## Mask saving by grouped guided-assembly templates

### Problem

A straight row of $n=12$ contact holes is patterned with PS-b-PMMA cylinders, one cylinder per hole, at a centre-to-centre pitch $p=40$ nm. The cylinders stand in guiding templates, which the masks print under these rules:

- A template holds one hole or two adjacent holes, so the largest group is $g=2$.
- Every hole belongs to exactly one template, and every template to exactly one mask.
- For two templates on the same mask, the nearest holes, one from each template, have centres at least $D=100$ nm apart.
- Templates on different masks put no condition on each other, and holes inside one template are exempt from the limit $D$.

Find

(a) the minimum number of masks if every template holds a single hole;
(b) the minimum number if pairs are allowed;
(c) an assignment that reaches the minimum in (b), with its smallest same-mask distance;
(d) the range of $D$, at the same pitch, in which single holes need three masks and pairs need two.

### Solution, as comments in the margin

**Beside "at least $D$ apart": turn the length into a count.** Number the holes $1,2,\dots,n$ from the left. Holes $i$ and $j$ are $|i-j|\,p$ apart. Since $|i-j|$ is an integer, the condition $|i-j|\,p\ge D$ is the same as

$$|i-j|\ge d,\qquad d=\lceil D/p\rceil .$$

Here $D/p=100\ \text{nm}/40\ \text{nm}=2.5$, so $d=3$. Two steps along the row give 80 nm, which is too short; three steps give 120 nm, which is enough.

**Beside "minimum": a lower bound needs a well-placed window.** Let hole $e$ be the last hole of the first template. Consider the $d$ consecutive holes $e,e+1,\dots,e+d-1$. The outermost two are $(d-1)p$ apart, and $(d-1)p<D$ by the definition of $d$. Any two different templates with holes in this window therefore need different masks.

The first template contributes one hole to the window. The other $d-1$ holes lie in other templates, at most $g$ to a template, so they occupy at least $\lceil (d-1)/g\rceil$ of them. The number of masks $K$ thus obeys

$$K\ge 1+\left\lceil\frac{d-1}{g}\right\rceil .$$

The window fits into the row if $n\ge g+d-1$, because $e\le g$. This is the meaning of a "long" row in this proof. For pairs it requires 4 holes, and the row has 12.

**Beside the leading 1: why the window starts at a template's last hole.** Counting $d$ holes in groups of $g$, without regard to where a template ends, guarantees $\lceil d/g\rceil$ templates. That bound can be too weak. For $d=2$ and $g=2$ it gives one mask, although two neighbouring templates are a distance $p<D$ apart and need two. Starting at a template's end forces a boundary into the window and supplies the separate 1.

**Beside "can be reached": fill the templates and cycle the masks.** Group the holes from the left into templates of $g$; the last template may be shorter. Give successive templates the masks $1,2,\dots,K,1,2,\dots$ in turn. Between two successive templates on one mask lie $K-1$ full templates, hence $(K-1)g$ holes. The nearest holes of the two are separated by

$$s=\big[(K-1)g+1\big]\,p .$$

Templates further along on the same mask are further away. The assignment is therefore allowed if $s\ge D$, that is, if

$$K\ge 1+\frac{D/p-1}{g}.$$

**Beside the two roundings: they agree.** For an integer $m$, the number $mg+1$ is an integer. Hence $mg+1\ge D/p$ holds exactly when $mg+1\ge d$. The smallest such $m$ is the same in both conditions, so the lower bound and the construction meet:

$$K_{\min}=1+\left\lceil\frac{D/p-1}{g}\right\rceil\qquad(D>p,\ n\ge g+d-1).$$

**(a) Single holes.** With $g=1$,

$$K_{\min}=1+\left\lceil\frac{100\ \text{nm}}{40\ \text{nm}}-1\right\rceil=1+\lceil 1.5\rceil=3.$$

A direct check uses three neighbouring holes. Their mutual distances are 40 nm, 40 nm and 80 nm, all below 100 nm, so the three holes need three masks.

**(b) Pairs allowed.** With $g=2$,

$$K_{\min}=1+\left\lceil\frac{1.5}{2}\right\rceil=1+\lceil 0.75\rceil=2.$$

Pairing saves 1 mask.

**(c) An assignment.** Call the masks A and B.

| Mask | Templates, by hole number |
|---|---|
| A | {1, 2}, {5, 6}, {9, 10} |
| B | {3, 4}, {7, 8}, {11, 12} |

The nearest holes of successive A templates are, for example, 2 and 5. Their distance is

$$s=\big[(2-1)\cdot 2+1\big]\times 40\ \text{nm}=120\ \text{nm},$$

which exceeds the limit by 20 nm. The same distance applies on mask B. The templates of one mask repeat every $Kgp=160$ nm, but this repeat length is not the distance that the rule restricts.

**Beside "pairs": what grouping changes in the colouring.** For $d=3$ and $g=2$, holes $i$ and $i+2$ cannot share a template, since that template would hold three holes. They are also too close to share a mask from different templates. Their masks must differ.

This condition is also sufficient. If it holds everywhere, no three consecutive holes share a mask. Two adjacent holes on one mask can then form a pair, and all other holes on that mask are at least three steps away from either of them. Pairing has removed the conflict between nearest neighbours and kept the one between second neighbours.

The masks of holes 1 and 2 can now be chosen freely, and each later hole has $K-1$ choices. The number of allowed assignments is

$$N(K)=K^2(K-1)^{\,n-2}.$$

It vanishes for $K=1$ and equals 4 for $K=2$, which confirms (b) independently. The two-mask sequences begin AABB or ABBA, or are these with A and B exchanged. A template with a single hole can thus stand at an end of the row, but every interior template must be a pair.

**(d) Where the saving from three to two occurs.** Single holes need three masks when $\lceil D/p\rceil=3$, or $2p<D\le 3p$. Pairs need two masks when $0<(D/p-1)/2\le 1$, or $p<D\le 3p$. Both conditions hold for

$$80\ \text{nm}<D\le 120\ \text{nm}.$$

The given limit of 100 nm lies in this range. At the excluded lower end, $D=2p$, single holes and pairs both need two masks, so pairing saves none.

The two staircases coincide up to $D=2p$ and then separate: pairs save one mask up to $D=4p$, and two masks beyond it in the range shown. Plotted is $K_{\min}$ against $D$ for single holes and for pairs, at the fixed pitch $p=40$ nm. The given limit of 100 nm lies on the step where the count falls from three masks to two.

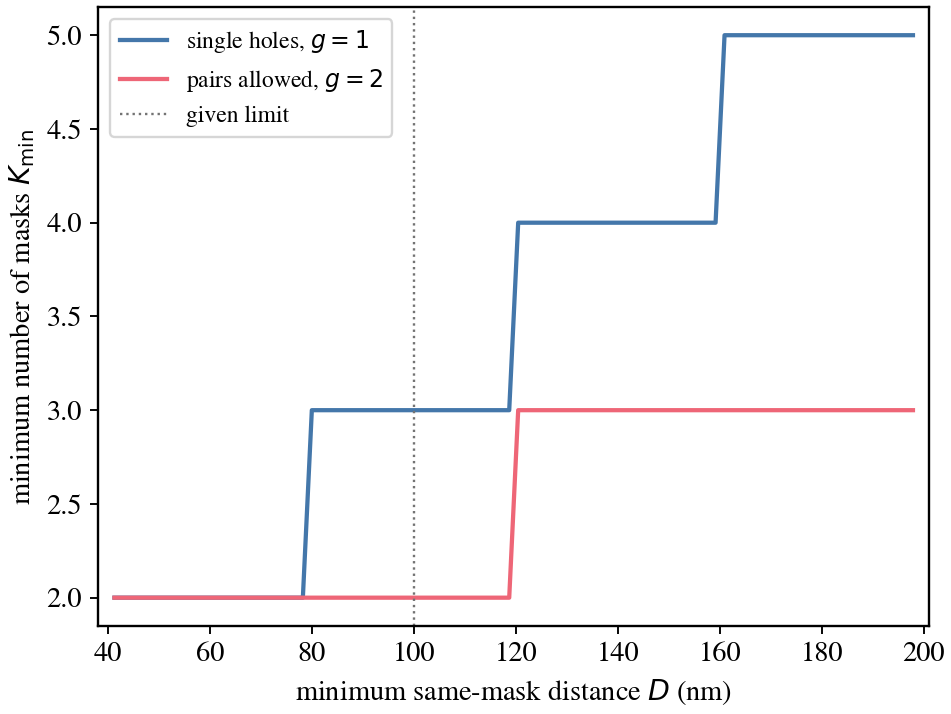

**Beside "up to $g$": larger groups do not help here.** As long as the row contains more than one template, two neighbouring templates are $p<D$ apart and require different masks. Two masks are then the least possible number, and pairs already reach it.